# How far does pressure move the decomposition temperature of nickel carbonyl?

## Question

I am working through a model of nickel transport by carbon monoxide, based on the equilibrium

$$\mathrm{Ni(s)}+4\,\mathrm{CO(g)}\rightleftharpoons \mathrm{Ni(CO)_4(g)} .$$

Pure CO is brought to equilibrium with an excess of solid nickel at total pressure $P$. The conversion $x$ is the fraction of the supplied CO molecules that ends up bound in the carbonyl. By "decomposition temperature" I mean the temperature at which $x$ has a chosen value, here $x=$ 0.5.

The data are:

- total pressures from 1 bar to 20 bar, with standard pressure $P^\circ=$ 1 bar;
- an assumed reaction enthalpy $H=$ −160 kJ/mol, per mole of carbonyl formed;
- an assumed standard reaction entropy $S=$ −410 J/(mol K), also per mole of carbonyl formed;
- both $H$ and $S$ independent of temperature, ideal gases, and pure solid nickel whose chemical potential does not depend on pressure.

My questions:

1. How does the decomposition temperature depend on $P$? Four CO molecules are consumed, so I expected $\mathrm d(1/T)/\mathrm d\ln P$ to be $4R/H$. I have been told that it is $3R/H$.
2. What are the temperatures at 1 bar and at 20 bar?
3. What happens to the conversion if the pressure is changed between these two values at constant temperature, and how much nickel is deposited when the gas is expanded?
4. If I add 1 mol of argon per mole of supplied CO and keep the total pressure at 20 bar, does the temperature stay the same?

## Answer

The factor is $n-1=3$, because fixed conversion fixes the mole fractions of both gases. In this model the decomposition temperature rises from 396.0 K at 1 bar to 485.9 K at 20 bar. The factor 4 belongs to a different constraint, a fixed partial pressure of the carbonyl, which is treated below.

### 1. From the equilibrium condition to the pressure shift

I keep the number $n$ of CO molecules per metal atom general and set $n=4$ for the numbers. Equilibrium requires

$$\mu_{\rm c}=\mu_{\rm Ni}+n\,\mu_{\rm CO},$$

where the index c denotes the carbonyl. For each ideal gas $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/P^\circ)$, while $\mu_{\rm Ni}=\mu_{\rm Ni}^\circ(T)$. Collecting the standard terms gives

$$\ln K(T)=\ln\frac{p_{\rm c}/P^\circ}{(p_{\rm CO}/P^\circ)^n}=-\frac{H}{RT}+\frac{S}{R}.$$

**Mole balance.** Of 1 mol of supplied CO, $1-x$ mol remains free and $x/n$ mol of carbonyl forms. The total amount of gas, per mole of supplied CO, is

$$\sigma=1-x+\frac{x}{n},$$

so the mole fractions are

$$y_{\rm c}=\frac{x}{n\sigma},\qquad y_{\rm CO}=\frac{1-x}{\sigma}.$$

With $p_i=y_iP$ the equilibrium condition becomes

$$\ln Q(x)+(1-n)\ln\frac{P}{P^\circ}=-\frac{H}{RT}+\frac{S}{R},\qquad Q(x)=\frac{y_{\rm c}}{y_{\rm CO}^{\,n}}=\frac{x}{n}\,\frac{\sigma^{n-1}}{(1-x)^n}. \tag{1}$$

**Fixed conversion.** If $x$ is held constant, $Q$ is constant. Differentiating (1) leaves

$$(1-n)\,\mathrm d\ln P=-\frac{H}{R}\,\mathrm d\!\left(\frac1T\right),$$

and therefore

$$\boxed{\left(\frac{\partial(1/T)}{\partial\ln P}\right)_x=\frac{(n-1)R}{H}} \tag{2}$$

One factor $P$ comes from the carbonyl in the numerator of $K$, and $n$ factors come from CO in the denominator. Their net power is $1-n$, which is the change in the number of gas molecules per reaction event.

For $H<0$ and $n>1$ the right-hand side is negative. Thus $1/T$ falls and $T$ rises as the pressure increases. For $n=1$ the shift vanishes, since the reaction then leaves the number of gas molecules unchanged.

**The same result from volumes.** At fixed composition the reaction Gibbs energy must stay zero along the equilibrium line, so $-\Delta S\,\mathrm dT+\Delta V\,\mathrm dP=0$. Here $\Delta S$ is the reaction entropy at the actual partial pressures, and equilibrium gives $\Delta S=H/T$. A solid whose chemical potential is independent of pressure contributes no volume, so $\Delta V=(1-n)RT/P$. Hence

$$\left(\frac{\partial T}{\partial\ln P}\right)_x=\frac{PT\,\Delta V}{H}=-\frac{(n-1)RT^2}{H}, \tag{3}$$

which is (2) after $\mathrm d(1/T)=-\mathrm dT/T^2$ is inserted.

**Why this is a decomposition temperature.** The name requires $x$ to fall on heating. Differentiating $\ln Q$ and combining the fractions gives

$$\frac{\mathrm d\ln Q}{\mathrm dx}=\frac{n}{x(1-x)\,[\,n-(n-1)x\,]}>0\qquad(0<x<1). \tag{4}$$

Since $Q$ rises from zero to infinity as $x$ goes from 0 to 1, each pair $(T,P)$ has one equilibrium conversion. At constant pressure, (1) and (4) yield

$$\left(\frac{\partial x}{\partial T}\right)_P=\frac{H}{RT^2}\,\frac{x(1-x)\,[\,n-(n-1)x\,]}{n}<0 .$$

Heating therefore releases CO and deposits nickel. At 1 bar and $x=$ 0.5 the slope is −0.0192 per kelvin.

### 2. The two temperatures

For $x=$ 0.5 and $n=4$, the amount of gas is $\sigma=$ 0.625 mol per mole of supplied CO. The mole fractions are $y_{\rm c}=$ 0.200 and $y_{\rm CO}=$ 0.800, so $Q=$ 0.488.

Solving (1) for the temperature gives

$$T=\frac{H}{S-R\ln Q+(n-1)R\ln(P/P^\circ)} .$$

At the lower pressure the logarithm of $P/P^\circ$ is zero, and

$$T_1=\frac{-160\ \mathrm{kJ\,mol^{-1}}}{−404.0\ \mathrm{J\,mol^{-1}\,K^{-1}}}=396.0\ \mathrm K .$$

For the higher pressure, integrate (2) at constant $H$:

$$\frac1{T_2}=\frac1{T_1}+\frac{(n-1)R}{H}\ln\frac{P_2}{P_1}. \tag{5}$$

The coefficient $(n-1)R/H$ is −1.56 × 10⁻⁴ K⁻¹, and the logarithm of the pressure ratio is 2.996. The result is

$$T_2=485.9\ \mathrm K,\qquad T_2-T_1=89.9\ \mathrm K .$$

The following states all have the same conversion, $x=$ 0.5. The last column is the local slope from (3).

| $P$ / bar | $\ln K$ | $T$ / K | $(\partial T/\partial\ln P)_x$ / K |
|---:|---:|---:|---:|
| 1 | −0.717 | 396.0 | 24.4 |
| 5 | −5.55 | 439.7 | 30.1 |
| 10 | −7.62 | 461.6 | 33.2 |
| 20 | −9.70 | 485.9 | 36.8 |

The reciprocal temperature is linear in $\ln P$, but the temperature itself is not. Differentiating (3) once more along the line of fixed conversion gives

$$\left(\frac{\partial^2T}{\partial(\ln P)^2}\right)_x=2T^3\left[\frac{(n-1)R}{H}\right]^2>0 .$$

Extending the tangent from $T_1$ up to 20 bar would therefore give too low a temperature, namely 469.2 K. Equation (5) avoids this error.

The entropy $S$ and the conversion $x$ both cancel from the difference $1/T_2-1/T_1$. For a given pressure ratio, this difference is therefore set by $H$ and $n$.

### Where the factor $n$ belongs

Suppose that you hold the carbonyl partial pressure $p_{\rm c}$ constant instead of the conversion. The numerator of $K$ is then fixed, and the equilibrium condition gives

$$\left(\frac{\partial(1/T)}{\partial\ln p_{\rm CO}}\right)_{p_{\rm c}}=\frac{nR}{H}. \tag{6}$$

This is your expected factor, but two things have changed: the constraint, and the pressure in the logarithm.

To see the difference, start from the state at $T_1$ and 1 bar. It has $p_{\rm c}=$ 0.200 bar and $p_{\rm CO}=$ 0.800 bar. Now raise the total pressure to 20 bar at constant $p_{\rm c}$, so that $p_{\rm CO}$ becomes 19.8 bar. Integrating (6) gives a temperature of 538.1 K.

This exceeds $T_2$ because the new state has a smaller conversion. Free CO contributes $p_{\rm CO}$ to the CO balance and carbonyl contributes $np_{\rm c}$, so

$$x=\frac{n\,p_{\rm c}}{p_{\rm CO}+n\,p_{\rm c}},$$

which is now 0.0388. Thus (6) compares states of different conversion, while (2) compares states of equal conversion.

### 3. Changing the pressure at constant temperature

At constant temperature $K$ is constant. Equation (1) then relates the conversions before and after the pressure change:

$$\ln\frac{Q(x_{\rm new})}{Q(x_{\rm old})}=(n-1)\ln\frac{P_{\rm new}}{P_{\rm old}}. \tag{7}$$

By (4), $Q$ increases with $x$, so compression raises the conversion and expansion lowers it. For each new value of $Q$, I solve for the one root between 0 and 1.

**Compression at $T_1$.** Start with $x=$ 0.5 at 1 bar and compress to 20 bar over excess nickel. Equation (7) multiplies $Q$ by $(P_2/P_1)^3=$ 8000. The new conversion is 0.966, so more nickel enters the gas.

**Expansion at $T_2$.** Start with $x=$ 0.5 at 20 bar and expand to 1 bar. Now $Q$ is divided by the same factor, and the new conversion is 2.44 × 10⁻⁴.

The carbonyl carries $x/n$ mol of nickel per mole of supplied CO. Expansion to the new equilibrium therefore deposits

$$\Delta n_{\rm Ni}=\frac{x_{\rm old}-x_{\rm new}}{n}$$

per mole of supplied CO, which is 0.1249 mol. Before the expansion the gas carried 0.1250 mol of nickel on the same basis. The fraction of this nickel that stays in the gas is 4.88 × 10⁻⁴.

The same pressure ratio thus has two descriptions. At fixed conversion it shifts the temperature from $T_1$ to $T_2$; at fixed temperature it shifts the conversion.

The plot below shows the equilibrium conversion against temperature for undiluted gas at 1 bar and 20 bar, with $H$ and $S$ held fixed. Along the horizontal line $x=$ 0.5, the step from one curve to the other is the temperature shift from $T_1$ to $T_2$. Along the vertical lines, the step between the curves is the change in conversion, upward on compression at $T_1$ and downward on expansion at $T_2$.

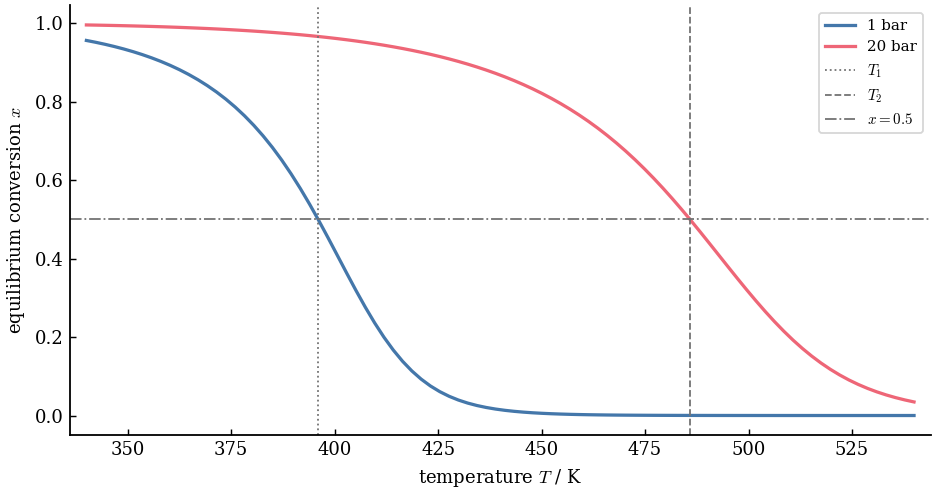

### 4. Adding argon at constant total pressure

The temperature does not stay the same. Let $r$ be the amount of argon per mole of supplied CO, and treat argon as an unreactive ideal gas. The total amount of gas becomes

$$\sigma_r=1+r-x+\frac{x}{n}.$$

The mole fractions in $K$ now contain $\sigma_r$ instead of $\sigma$, so

$$K=\frac{x/n}{(1-x)^n}\left(\frac{\sigma_r P^\circ}{P}\right)^{n-1}.$$

At a given conversion the temperature depends on the pressure through $P/\sigma_r$. The diluted gas therefore has the same decomposition temperature as undiluted gas at the pressure

$$P_{\rm eff}=P\,\frac{\sigma}{\sigma_r}=p_{\rm CO}+p_{\rm c}.$$

The second equality holds because $\sigma/\sigma_r$ is the mole fraction of CO and carbonyl together. The pressure that counts is the sum of their partial pressures.

With $r=$ 1 and a total pressure of 20 bar, $\sigma_r=$ 1.625 and $P_{\rm eff}=$ 7.69 bar. Replacing $P_2$ in (5) by this value gives

$$T=453.1\ \mathrm K .$$

Argon therefore lowers the decomposition temperature by 32.8 K at this fixed total pressure. If $r$ is held constant while the total pressure changes, $\sigma_r$ is constant at fixed $x$. Equation (2) then applies to the diluted gas with the same slope $(n-1)R/H$.

### Results

| Condition | Temperature / K | Conversion $x$ |
|---|---:|---:|
| 1 bar, no argon | 396.0 | 0.5 |
| 20 bar, no argon | 485.9 | 0.5 |
| 20 bar, with argon | 453.1 | 0.5 |
| compressed to 20 bar at $T_1$ | 396.0 | 0.966 |
| expanded to 1 bar at $T_2$ | 485.9 | 2.44 × 10⁻⁴ |

These values belong to the model with the assumed $H$ and $S$. The slope (2) itself requires ideal gases, excess pure solid with a pressure-independent chemical potential, and fixed conversion; its integrated form (5) also requires constant $H$.